# The Dzyaloshinskii–Larkin solution and its anomalous exponent

**Question.** One-dimensional fermions with $M$ flavours and a linear dispersion interact through their total density. Use the density Ward identity to close the Dyson equation, and solve it at zero temperature. Deduce the momentum distribution $n(k)$ near the Fermi point and the local density of states $N(\omega)$ near the Fermi level. Evaluate the results for a model of a single-wall carbon nanotube with Luttinger parameter $K$ = 0.28.

## Premises and conventions

**P1. Free fermions.** The system is a uniform ring of length $L\to\infty$ at zero temperature, and $\hbar=1$ until the numerical part. There are right-moving ($r=+$) and left-moving ($r=-$) branches, each with flavours $\sigma=1,\dots,M$ and the same velocity $v$. The momentum $p$ is measured from the Fermi point of the branch, so that $p=k-k_F$ for right movers. Energies are measured from the chemical potential. The linear dispersion extends to all $p$, and the free ground state (the sea) has the levels with $rp<0$ filled:

$$H_0=\sum_{r,\sigma,p} r v p\,:\!c^\dagger_{r\sigma p}c_{r\sigma p}\!: .$$

The colons denote subtraction of the expectation value in the sea.

**P2. Forward scattering.** With $\rho_{r\sigma}(q)=\sum_p :\!c^\dagger_{r\sigma p}c_{r\sigma,p+q}\!:$ and the total density $\rho=\sum_{r,\sigma}\rho_{r\sigma}$, the interaction is

$$H_{\rm int}=\frac1{2L}\sum_{q\ne0}V(q)\,\rho(q)\rho(-q).$$

The function $V(q)$ is even, positive and continuous, and it decays exponentially at large $|q|$. Every vertex preserves the branch and the flavour of the fermion: the model contains neither backscattering nor umklapp scattering.

**P3. The Green function.** The function $G(x,\tau)=-\langle T\psi(x,\tau)\psi^\dagger(0,0)\rangle$, with imaginary time $\tau$, is the sum of its diagram series, continued analytically in the strength of $V$. Each order is required to vanish at large separation. We compute it for one flavour of right movers; left movers follow from $x\to-x$.

**Notation.** Write $P=(p,\epsilon)$ and $Q=(q,\nu)$ for momentum and imaginary frequency, and $\int_Q=\int dq\,d\nu/(2\pi)^2$. The Fourier convention is $G(x,\tau)=\int_P e^{ipx-i\epsilon\tau}G(P)$, and the free propagator is

$$G_0(P)=\frac1{i\epsilon-vp},\qquad G_0(x,\tau)=-\frac1{2\pi(v\tau-ix)}.\tag{1}$$

Because $H_{\rm int}$ is a symmetric product of two densities, an equal-time contraction between them is the mean of the limits $\tau\to0^\pm$. Frequency integrals are therefore done first and between symmetric limits.

## Step 1. The algebra of the densities

Densities of different branches or flavours commute. Within one branch and flavour, the anticommutation rules give

$$[\rho_r(q),\rho_r(-q')]=\sum_p\left(c^\dagger_pc_{p+q-q'}-c^\dagger_{p+q'}c_{p+q}\right).$$

Split each term into its normal-ordered part and its value in the sea. The normal-ordered parts cancel after a shift of $p$. The sea values contribute for $q=q'$, where they give $\sum_p(n^0_p-n^0_{p+q})$ with $n^0_p=\theta(-rp)$. This sum counts, with a sign, the levels in an interval of length $|q|$. Since $\rho_r(q)$ also changes the free energy of motion of a fermion by $-rvq$,

$$[\rho_r(q),\rho_r(-q')]=r\,\frac{qL}{2\pi}\,\delta_{qq'},\qquad [H_0,\rho_r(q)]=-rvq\,\rho_r(q).\tag{2}$$

For $rq>0$ the operator $\rho_r(q)$ annihilates the sea, because it would move a fermion to a lower level that is already filled. By (2), $\rho_r(q)$ and its adjoint $\rho_r(-q)$ are then, up to normalisation, the annihilation and creation operators of a free boson, with $\rho_r(q,\tau)=e^{-rvq\tau}\rho_r(q)$.

## Step 2. Closed loops and the screened interaction

Wick's theorem for free bosons implies that all connected correlation functions of three or more densities vanish in the sea. In fermion language, such a connected function is the closed loop with that number of density vertices, summed over the orderings of the vertices. Every ordering occurs in the diagram series, whatever the vertices are attached to. Hence **closed fermion loops with three or more vertices cancel**.

Self-energy and vertex corrections to the polarisation bubble contain such loops and drop out. The loop with one vertex carries $q=0$ and is absent by P2. What remains is the bare bubble, which (2) gives as

$$\chi_r(Q)=\frac1L\int d\tau\,e^{i\nu\tau}\langle T\rho_r(q,\tau)\rho_r(-q,0)\rangle_0=\frac{1}{2\pi}\,\frac{rq}{rvq-i\nu}.$$

For $rq>0$ the integral runs over $\tau>0$, and for $rq<0$ over $\tau<0$; both cases lead to this expression. The sum over branches and flavours is

$$\chi_0(Q)=M(\chi_++\chi_-)=\frac{Mv}{\pi}\,\frac{q^2}{\nu^2+v^2q^2}.\tag{3}$$

The chain $V-V\chi_0V+\dots$ of the random-phase approximation (RPA) is thus the full screened interaction of the model:

$$D(Q)=\frac{V}{1+V\chi_0}=V(q)\,\frac{\nu^2+v^2q^2}{\nu^2+u^2q^2},\qquad u^2(q)=v^2\left[1+\frac{MV(q)}{\pi v}\right].\tag{4}$$

Its poles $i\nu=\pm uq$ describe a collective density mode of velocity $u(q)$. With $u_0=u(0)$, the Luttinger parameter of this mode is defined by

$$K=\frac{v}{u_0}=\left[1+\frac{MV(0)}{\pi v}\right]^{-1/2},\tag{5}$$

so that $0<K<1$ for the repulsion of P2.

## Step 3. The Ward identity

After Step 2, a diagram for $G$ is a single open right-moving line with $D$ lines attached to it at both of their ends. The linear dispersion makes $G_0^{-1}(P+Q)-G_0^{-1}(P)=i\nu-vq$ independent of $P$. Therefore

$$G_0(P)\,G_0(P+Q)=\frac{G_0(P)-G_0(P+Q)}{i\nu-vq}.\tag{6}$$

Take a diagram whose open line consists of propagators with arguments $P_1,\dots,P_m$. Insert a density vertex carrying $Q$ into the $j$th propagator, so that all later arguments are shifted by $Q$, and sum over $j$. With the abbreviations $g_j=G_0(P_j)$ and $g_j'=G_0(P_j+Q)$, equation (6) turns each term into a difference, and neighbouring differences cancel:

$$\sum_{j=1}^m g_1\cdots g_j\,g_j'\cdots g_m'=\frac{g_1\cdots g_m-g_1'\cdots g_m'}{i\nu-vq}.$$

The $D$ lines are unchanged by the insertion. Now integrate over their arguments and sum over all diagrams. The left side becomes $G(P)\Lambda(P,Q)G(P+Q)$, which defines the density vertex $\Lambda$ that is irreducible with respect to cutting an interaction line. The two products on the right become $G(P)$ and $G(P+Q)$. This gives the **Ward identity**

$$G(P)\,\Lambda(P,Q)\,G(P+Q)=\frac{G(P)-G(P+Q)}{i\nu-vq}.\tag{7}$$

Equivalently, $\Lambda=[G^{-1}(P+Q)-G^{-1}(P)]/(i\nu-vq)$, which reduces to $\Lambda=1$ for free fermions.

## Step 4. Closing the Dyson equation

The first vertex on the open line emits a $D$ line, which ends somewhere further along that line. The sum over its possible end points is the vertex $\Lambda$. With the minus sign of an exchange diagram, the self-energy is

$$\Sigma(P)=-\int_Q D(Q)\,\Lambda(P,Q)\,G(P+Q).$$

The Dyson equation reads $(i\epsilon-vp)G=1+\Sigma G$. The product $\Sigma G$ contains the left side of (7), so

$$(i\epsilon-vp)\,G(P)=1-\int_Q D(Q)\,\frac{G(P)-G(P+Q)}{i\nu-vq}.$$

Under $Q\to-Q$ the function $D$ is even and the denominator is odd. The term proportional to $G(P)$ therefore integrates to zero between symmetric limits. Substituting $Q\to-Q$ in the other term leaves the **Dzyaloshinskii–Larkin equation**

$$(i\epsilon-vp)\,G(P)=1-\int_Q\frac{D(Q)}{i\nu-vq}\,G(P-Q).\tag{8}$$

It is linear in $G$, and its kernel is known from (4).

## Step 5. Solution in space and time

The integral in (8) is a convolution and becomes a product in $(x,\tau)$. The operator $\mathcal L=-\partial_\tau+iv\partial_x$ multiplies $e^{iqx-i\nu\tau}$ by $i\nu-vq$. Hence

$$\mathcal L\,G=\delta(x)\delta(\tau)-F\,G,\qquad F(x,\tau)=\int_Q\frac{D(Q)\,e^{iqx-i\nu\tau}}{i\nu-vq}.\tag{9}$$

Put $G=G_0e^{\Phi}$. Since $\mathcal LG_0=\delta(x)\delta(\tau)$, equation (9) is satisfied if $\Phi(0,0)=0$ and $\mathcal L\Phi=-F$. Both conditions are met by

$$G=G_0\,e^{\Phi},\qquad \Phi(x,\tau)=\int_Q\frac{D(Q)}{(i\nu-vq)^2}\left(1-e^{iqx-i\nu\tau}\right).\tag{10}$$

The factor in front of the bracket is even in $Q$, so $\Phi(-x,-\tau)=\Phi(x,\tau)$. It suffices to evaluate $\Phi$ for $\tau\ge0$.

For uniqueness, note that (9) fixes each order of $G$ in $V$ from the lower orders, up to a function annihilated by $\mathcal L$. As $\mathcal L$ is the Cauchy–Riemann operator of the variable $v\tau-ix$, such a function is entire. By P3 it vanishes at infinity, and by Liouville's theorem it is zero. The solution (10) obeys P3, because each order of $\Phi$ in (13) below grows at most logarithmically, while $G_0$ falls as the inverse distance.

## Step 6. The frequency integral

Use $\nu^2+v^2q^2=(vq-i\nu)(vq+i\nu)$ in (4), and eliminate $V$ through $V=\pi(u^2-v^2)/(Mv)$. The integrand of (10) has three simple poles, at $i\nu=vq$ and $i\nu=\pm uq$. Its partial fractions are

$$\frac{D(Q)}{(i\nu-vq)^2}=\frac{2\pi}{Mq}\left[\frac1{vq-i\nu}-\frac{1+\gamma}{uq-i\nu}-\frac{\gamma}{uq+i\nu}\right],\tag{11}$$

where

$$\gamma(q)=\frac{(u-v)^2}{4uv},\qquad 1+\gamma(q)=\frac{(u+v)^2}{4uv}.\tag{12}$$

For $\tau>0$ the contour closes in the lower half of the $\nu$ plane. For real $b\neq0$ this gives

$$\int\frac{d\nu}{2\pi}\frac{e^{-i\nu\tau}}{b-i\nu}=\theta(b)\,e^{-b\tau},\qquad \int\frac{d\nu}{2\pi}\frac{e^{-i\nu\tau}}{b+i\nu}=-\theta(-b)\,e^{-|b|\tau}.$$

The first two poles of (11) thus contribute for $q>0$, and the third for $q<0$. Calling the frequency transform of (11) $f_q(\tau)$, we have

$$f_q(\tau)=\frac{2\pi}{M|q|}\times\begin{cases}e^{-vq\tau}-(1+\gamma)\,e^{-uq\tau},&q>0,\\ -\gamma\,e^{-u|q|\tau},&q<0.\end{cases}$$

Expression (11) falls as $\nu^{-2}$, so $f_q$ is continuous at $\tau=0$, where it equals $-2\pi\gamma/(M|q|)$ for both signs of $q$. Insert this into $\Phi=\int(dq/2\pi)\,[f_q(0)-e^{iqx}f_q(\tau)]$ and fold the negative $q$ onto the positive axis:

$$\Phi(x,\tau)=\frac1M\int_0^\infty\frac{dq}{q}\Big\{e^{iqx}\left(e^{-uq\tau}-e^{-vq\tau}\right)-2\gamma\left(1-e^{-uq\tau}\cos qx\right)\Big\}.\tag{13}$$

Here $u$ and $\gamma$ depend on $q$. Equations (10) and (13) are the Green function of the model.

## Step 7. The anomalous exponent

At $q=0$, equations (5) and (12) give $\gamma_0=\gamma(0)=(K+1/K-2)/4$. To do the remaining integral we fix the shape of the interaction by one further premise.

**P4.** The interaction has a range $a$ such that $\gamma(q)=\gamma_0e^{-a|q|}$.

Writing $\gamma=\sinh^2\vartheta$ with $\vartheta>0$, equation (12) gives $u=ve^{2\vartheta}$ and $V=(\pi v/M)(e^{4\vartheta}-1)$. This $V$ satisfies P2. We shall use Frullani's integral,

$$\int_0^\infty\frac{dq}{q}\left(e^{-b_1q}-e^{-b_2q}\right)=\ln\frac{b_2}{b_1},\qquad \operatorname{Re}b_1>0,\quad \operatorname{Re}b_2>0.$$

**Equal times.** At $\tau=0$ the first term of (13) vanishes. Write the cosine as two exponentials and take $b_1=a$, $b_2=a\mp ix$:

$$e^{\Phi(x,0)}=\left(1+\frac{x^2}{a^2}\right)^{-\alpha/2},\qquad \boxed{\alpha=\frac{2\gamma_0}{M}=\frac{K+1/K-2}{2M}}\tag{14}$$

The Green function therefore decays as $|x|^{-1-\alpha}$. The exponent equals $(1-K)^2/(2MK)$ and is positive for $K\neq1$.

Another shape with the same $V(0)$ changes $\gamma$ by some $\delta\gamma(q)$. If $\delta\gamma/q$ is absolutely integrable, the Riemann–Lebesgue lemma shows that the change of $\Phi(x,0)$ tends to a constant at large $|x|$. The amplitude of the decay changes, and its exponent does not.

**Long times.** For $q>0$, P4 gives $du/dq=-au\tanh\vartheta$. Thus $v\le u\le u_0$ and $u_0-u\le au_0q$, and the mean value theorem yields

$$\left|e^{-uq\tau}-e^{-u_0q\tau}\right|\le au_0q^2\tau\,e^{-vq\tau}.$$

Replacing $u$ by $u_0$ in the exponentials of (13) therefore changes $\Phi$ by at most

$$\frac{1+2\gamma_0}{M}\int_0^\infty dq\,au_0q\tau\,e^{-vq\tau}=\frac{(1+2\gamma_0)\,au_0}{Mv^2\tau}.$$

This bound holds for every $x$ and vanishes as $\tau\to\infty$. After the replacement, each term is a Frullani integral:

$$\Phi\simeq\frac1M\ln\frac{v\tau-ix}{u_0\tau-ix}-\frac\alpha2\ln\frac{(a+u_0\tau)^2+x^2}{a^2}.$$

Multiplying $e^\Phi$ by (1), with principal branches for the powers, gives

$$G(x,\tau)\simeq-\frac1{2\pi}\,\frac{1}{(v\tau-ix)^{1-1/M}\,(u_0\tau-ix)^{1/M}}\left[\frac{a^2}{(a+u_0\tau)^2+x^2}\right]^{\alpha/2}.\tag{15}$$

For $M=1$ the bare velocity drops out of (15). For $M>1$ the free pole is replaced by branch points with the two velocities $v$ and $u_0$.

## Step 8. The momentum distribution

The occupation is $n(p)=\int dx\,e^{-ipx}G(x,0^-)$. From (1),

$$G_0(x,0^-)=\frac{1}{2\pi(0^++ix)}=\frac12\delta(x)+\mathcal P\frac1{2\pi ix},$$

where $\mathcal P$ denotes the principal value. The factor (14) is even in $x$ and equals 1 at $x=0$, so

$$n(p)=\frac12-\frac1\pi\int_0^\infty dx\,\frac{\sin px}{x}\left(1+\frac{x^2}{a^2}\right)^{-\alpha/2}.\tag{16}$$

For $\alpha=0$ this is the Fermi step. For $\alpha>0$ the integral converges absolutely, and dominated convergence makes it continuous at $p=0$, with $n(0)=1/2$. **The jump at the Fermi point, which is the quasiparticle weight of a Fermi liquid, is zero.**

For $p\ne0$ we may differentiate under the integral, since the resulting cosine integral converges uniformly away from $p=0$ by Dirichlet's test. It is Basset's integral for the modified Bessel function $\mathcal K_\mu$:

$$\frac{dn}{dp}=-\frac{a}{\sqrt\pi\,\Gamma(\alpha/2)}\left(\frac{|p|a}2\right)^{-\mu}\mathcal K_\mu(|p|a),\qquad \mu=\frac{1-\alpha}2.$$

Integrating from $p=0$ gives

$$n(p)=\frac12-\frac{\operatorname{sign}p}{\sqrt\pi\,\Gamma(\alpha/2)}\int_0^{|p|a}dy\left(\frac y2\right)^{-\mu}\mathcal K_\mu(y).\tag{17}$$

For $0<\alpha<1$ we have $0<\mu<1/2$, and the small-argument expansion is

$$\mathcal K_\mu(y)=\tfrac12\Gamma(\mu)\left(\frac y2\right)^{-\mu}+\tfrac12\Gamma(-\mu)\left(\frac y2\right)^{\mu}+O(y^{2-\mu}).$$

Since $-2\mu=\alpha-1$, integration term by term yields

$$n(p)-\frac12=-\operatorname{sign}(p)\left[C\,|pa|^\alpha+B\,|pa|+O(|pa|^{2+\alpha})\right],\tag{18}$$

$$C=\frac{\Gamma\!\left(\frac{1-\alpha}2\right)}{2^{1+\alpha}\sqrt\pi\,\Gamma\!\left(1+\frac\alpha2\right)},\qquad B=\frac{\Gamma\!\left(\frac{\alpha-1}2\right)}{2\sqrt\pi\,\Gamma\!\left(\frac\alpha2\right)}.$$

Three cases must be distinguished as $p\to0$.

- For $0<\alpha<1$ the term $C|pa|^\alpha$ leads, and the slope of $n$ diverges at the Fermi point.
- For $\alpha=1$, the form $\mathcal K_0(y)\simeq\ln(1/y)$ gives $n-\tfrac12\simeq-(pa/\pi)\ln(1/|pa|)$.
- For $\alpha>1$ the integrand of (17) is finite at $y=0$, and $n-\tfrac12\simeq-B\,pa$ is linear.

By (14), the condition $\alpha<1$ means $K+1/K<2M+2$. For $K<1$ this is

$$K>K_c=M+1-\sqrt{M(M+2)}.\tag{19}$$

## Step 9. The local density of states

Let $N(\omega)\ge0$ be the local density of states per unit length for one branch and flavour. For $\tau>0$ the spectral representation reads

$$G(0,\tau)=-\int_0^\infty d\omega\,N(\omega)\,e^{-\omega\tau},\qquad G(0,-\tau)=\int_0^\infty d\omega\,N(-\omega)\,e^{-\omega\tau}.$$

For free fermions, (1) gives the constant $N_0=1/(2\pi v)$. With the interaction, $G_0(0,\tau)$ is odd in $\tau$ and $\Phi(0,\tau)$ is even, so $N(-\omega)=N(\omega)$. Setting $x=0$ in (15) and using $v/u_0=K$,

$$\int_0^\infty d\omega\,N(\omega)\,e^{-\omega\tau}\simeq\frac{A}{\tau^{1+\alpha}},\qquad A=N_0K^{1/M}\left(\frac a{u_0}\right)^{\alpha},\qquad \tau\to\infty.$$

Karamata's Tauberian theorem applies because $N$ is non-negative. It gives

$$\int_0^\omega N(\omega')\,d\omega'\simeq\frac{A\,\omega^{1+\alpha}}{\Gamma(2+\alpha)},\qquad\omega\to0^+.$$

The density belonging to this weight is

$$\frac{N(\omega)}{N_0}\simeq\frac{K^{1/M}}{\Gamma(1+\alpha)}\left(\frac{|\omega|\,a}{u_0}\right)^{\alpha}.\tag{20}$$

Here the sign $\simeq$ means that the averages of the two sides over a window from $\omega$ to $\lambda\omega$, with any fixed $\lambda>1$, have a ratio tending to 1 as $\omega\to0$. Equation (20) holds for every $\alpha>0$. The total density of states is $2M$ times as large and has the same exponent.

## Result

Under P1–P4, which describe a uniform system without ends at zero temperature,

$$n(k)-\tfrac12\propto-\operatorname{sign}(k-k_F)\,|k-k_F|^{\alpha}\qquad(|k-k_F|\,a\to0,\ \ 0<\alpha<1),$$

$$N(\omega)\propto|\omega|^{\alpha}\qquad(|\omega|\,a/v\to0,\ \ \alpha>0).$$

The exponent (14) depends on the number of flavours as follows.

| System | $M$ | $\alpha$ |
|---|---|---|
| Spinless fermions | 1 | $(K+1/K-2)/2$ |
| Fermions with spin, $K=K_\rho$ | 2 | $(K_\rho+1/K_\rho-2)/4$ |
| Two spins and two valleys (nanotube model) | 4 | $(K+1/K-2)/8$ |

In each row the Luttinger parameter is that of the total density, defined by (5) with the corresponding $M$.

## Numerical illustration: a single-wall carbon nanotube

Model a metallic tube by P1–P4, with the given $K$ = 0.28 and an assumed number of flavours $M$ = 4 (two spins and two valleys). Take an assumed velocity $v$ = 8.0 × 10⁵ m/s and an assumed interaction range $a$ = 3 nm. The exponent depends on $K$ and $M$ alone. The scales below rest on the assumed parameters, and all the results are those of the model.

**Interaction and exponent.** Restoring $\hbar$ in (5), the coupling is $V(0)/\hbar v=(\pi/4)(K^{-2}-1)$ = 9.23. The collective mode has the velocity $u_0=v/K$ = 2.86 × 10⁶ m/s. Equation (12) gives $\gamma_0$ = 0.463, and (14) gives

$\alpha=(K+1/K-2)/8$ = **0.231**.

The given $K$ exceeds the threshold $K_c$ = 0.101 of (19), so the anomalous power leads in the momentum distribution.

**Momentum distribution.** The coefficients in (18) are $C$ = 0.588 and $B$ = −0.131. The table compares the integral (17) with the expansion (18) above the Fermi point. The occupations below it follow from $n(-p)=1-n(p)$.

| $(k-k_F)\,a$ | $n$ from (17) | $C$ term alone | $C$ and $B$ terms |
|---|---|---|---|
| 0.001 | 0.3813 | 0.3812 | 0.3813 |
| 0.01 | 0.2989 | 0.2976 | 0.2989 |
| 0.1 | 0.1681 | 0.1551 | 0.1682 |

The error of the leading power decreases as $k$ approaches $k_F$. Free fermions would have $n=0$ in all three rows.

What does the interaction leave of the Fermi step? The figure compares the step of free fermions with the full result (17) and with the $C$ term of (18) alone, for $K$ = 0.28 and $M$ = 4, so that $\alpha$ = 0.231. The occupation passes through $1/2$ with an infinite slope but without a jump, and the leading power follows it closely near $k_F$, while farther out it underestimates the departure from the step.

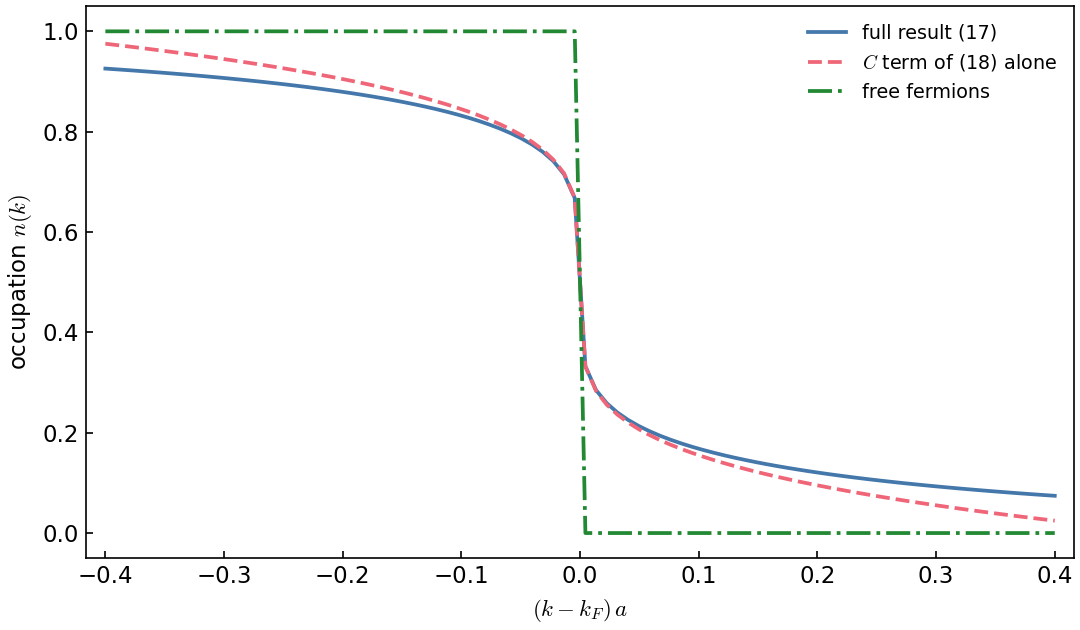

**Density of states.** The free value is $N_0=1/(2\pi\hbar v)$ = 0.302 states per eV and nm for each branch and flavour. The energy scale in (20) is $\hbar u_0/a$ = 0.627 eV, and the prefactor is $K^{1/4}/\Gamma(1+\alpha)$ = 0.799. The low-energy law (20) then gives $N/N_0$ = 0.307 at 10 meV from the Fermi level and $N/N_0$ = 0.180 at 1 meV. Each tenfold reduction of the energy divides this density of states by $10^\alpha$ = 1.70.